# Cold magnetised waves in a two-ion plasma

**Premises**

- Uniform, unbounded, collisionless cold fluids in $\mathbf B_0=B_0\hat z$.
- Small fields $\propto e^{i(\mathbf k\cdot\mathbf r-\omega t)}$ with $\omega>0$. No drift at rest.
- Signed cyclotron frequency $\Omega_s=q_sB_0/m_s$, and $\omega_{ps}^2=N_sq_s^2/(\varepsilon_0m_s)$.
- Refractive index vector $\mathbf n=c\mathbf k/\omega$, at angle $\theta$ to $\mathbf B_0$, in the $xz$ plane.

## General statement

**Tensor.** Linear force balance: $-i\omega m_s\mathbf v_s=q_s(\mathbf E+\mathbf v_s\times\mathbf B_0)$. With $v_\pm=v_x\pm iv_y$ and $E_\pm=E_x\pm iE_y$,

$$v_{\pm}=\frac{iq_sE_\pm}{m_s(\omega\mp\Omega_s)},\qquad v_z=\frac{iq_sE_z}{m_s\omega}.$$

Adding the current to the displacement gives factor $L$ for $E_+$, $R$ for $E_-$ and $P$ for $E_z$:

$$R,L=1-\sum_s\frac{\omega_{ps}^2}{\omega(\omega\pm\Omega_s)},\qquad P=1-\sum_s\frac{\omega_{ps}^2}{\omega^2},$$

with the upper sign for $R$. In Cartesian components, with $S=(R+L)/2$ and $D=(R-L)/2$,

$$K=\begin{pmatrix}S&-iD&0\\ iD&S&0\\ 0&0&P\end{pmatrix}.$$

**Dispersion.** Maxwell's equations give $\mathbf n\times(\mathbf n\times\mathbf E)+K\mathbf E=0$. A nonzero field needs

$$\begin{vmatrix}S-n^2\cos^2\theta&-iD&n^2\sin\theta\cos\theta\\ iD&S-n^2&0\\ n^2\sin\theta\cos\theta&0&P-n^2\sin^2\theta\end{vmatrix}=0.$$

Expansion, using $S^2-D^2=RL$:

$$An^4-Bn^2+PRL=0,$$
$$A=S\sin^2\theta+P\cos^2\theta,\qquad B=RL\sin^2\theta+PS(1+\cos^2\theta).$$

Collecting $\sin^2\theta$ and $\cos^2\theta$:

$$\tan^2\theta=-\frac{P(n^2-R)(n^2-L)}{(Sn^2-RL)(n^2-P)}.$$

**Boundaries.**

- Cutoff, $n^2=0$ at finite coefficients: $PRL=0$.
- Resonance, $n^2\to\infty$: $A=0$, so $\tan^2\theta=-P/S$. At $\theta=90^\circ$ this gives $S=0$. At $\theta=0$ the roots $n^2=R$ and $n^2=L$ diverge at $R=\infty$ and $L=\infty$.
- The cutoffs and these principal resonances together bound the CMA regions.

## Smallest model: O₂⁺ and O⁻

Behind the magnetic filter, take a model plasma with no electrons and equal ion densities $N_0$. The masses are $2m$ for O₂⁺ and $m$ for O⁻, with $m=$ 16 amu. Define

$$\Omega=\frac{eB_0}{2m},\quad x=\frac{\omega}{\Omega},\quad a=\frac{3N_0e^2}{2m\varepsilon_0\Omega^2}.$$

Then $\Omega_+=\Omega$, $\Omega_-=-2\Omega$, and O⁻ contributes twice the squared plasma frequency of O₂⁺. The sums collapse:

$$R=1-\frac{a}{(x+1)(x-2)},\quad L=1-\frac{a}{(x-1)(x+2)},\quad P=1-\frac a{x^2},$$
$$S=1-\frac{a(x^2-2)}{(x^2-1)(x^2-4)},\quad D=-\frac{ax}{(x^2-1)(x^2-4)}.$$

Setting $S=0$ leaves a quadratic in $x^2$:

$$x_\pm^2=\tfrac12\left[5+a\pm\sqrt{a^2+2a+9}\right].$$

For $a\to\infty$, $x_-\to\sqrt2$: the geometric mean of the two cyclotron frequencies.

The scaled frequency $x=\omega/\Omega$ of each cutoff and principal resonance is plotted against $a$, for the fixed mass ratio 2 and equal ion densities. The cutoffs $L=0$ and $P=0$ meet the resonance $R=\infty$ at $a=4$, $x=2$. Above this $a$ the seven boundaries keep the same order over the plotted range, with $x_-$ between the two cyclotron frequencies and $x_+$ between the cutoffs $P=0$ and $R=0$.

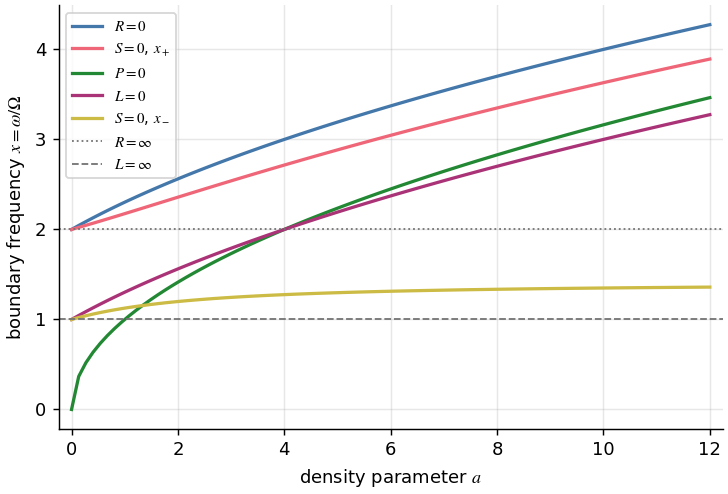

**Numbers.** Assumed: $N_0=$ 10¹⁵ m⁻³ and $B_0=$ 0.02 T. Hence $\Omega/2\pi=$ 9.60 kHz and $a=$ 4.50 × 10⁴. Raising $\omega$ crosses seven boundaries:

| Boundary | $x$ | value of $x$ | $\omega/2\pi$ (kHz) |
|---|---|---|---|
| $L=\infty$ | $1$ | 1 | 9.60 |
| $S=0$ | $x_-$ | 1.414 | 13.57 |
| $R=\infty$ | $2$ | 2 | 19.20 |
| $L=0$ | $(-1+\sqrt{9+4a})/2$ | 211.662 | 2031.44 |
| $P=0$ | $\sqrt a$ | 212.156 | 2036.19 |
| $S=0$ | $x_+$ | 212.163 | 2036.25 |
| $R=0$ | $(1+\sqrt{9+4a})/2$ | 212.662 | 2041.03 |

## One point against the general statement

Choose $x=3/2$, between $x_-$ and the O⁻ resonance:

$$R=1+\tfrac{4a}5,\quad L=1-\tfrac{4a}7,\quad P=1-\tfrac{4a}9,\quad S=1+\tfrac{4a}{35}.$$

Here $R,S>0$ and $L,P<0$, so $PRL>0$ and $B<0$. The sign of $A$ decides:

- $\tan^2\theta<-P/S$: $A<0$, the roots $n^2$ have opposite signs, and one wave propagates.
- $\tan^2\theta>-P/S$: $A>0$, both roots are negative or complex, and no wave propagates.

The dividing angle is $\theta_{\rm res}=$ 63.1°.

At $\theta=$ 30° the quadratic formula gives

$$n^2=\frac{B\mp\sqrt{B^2-4A\,PRL}}{2A}.$$

- Upper sign: $n^2=$ 5.47 × 10⁴, propagating.
- Lower sign: $n^2=$ −2.47 × 10⁴, evanescent.

Check: the first root put into the right side of the $\tan^2\theta$ formula returns 0.3333, and $\tan^2\theta$ itself is 0.3333.

The wavelength $2\pi c/(\omega n)$ is 89.0 m. This plane wave therefore belongs to the unbounded model; a shorter chamber does not hold one period.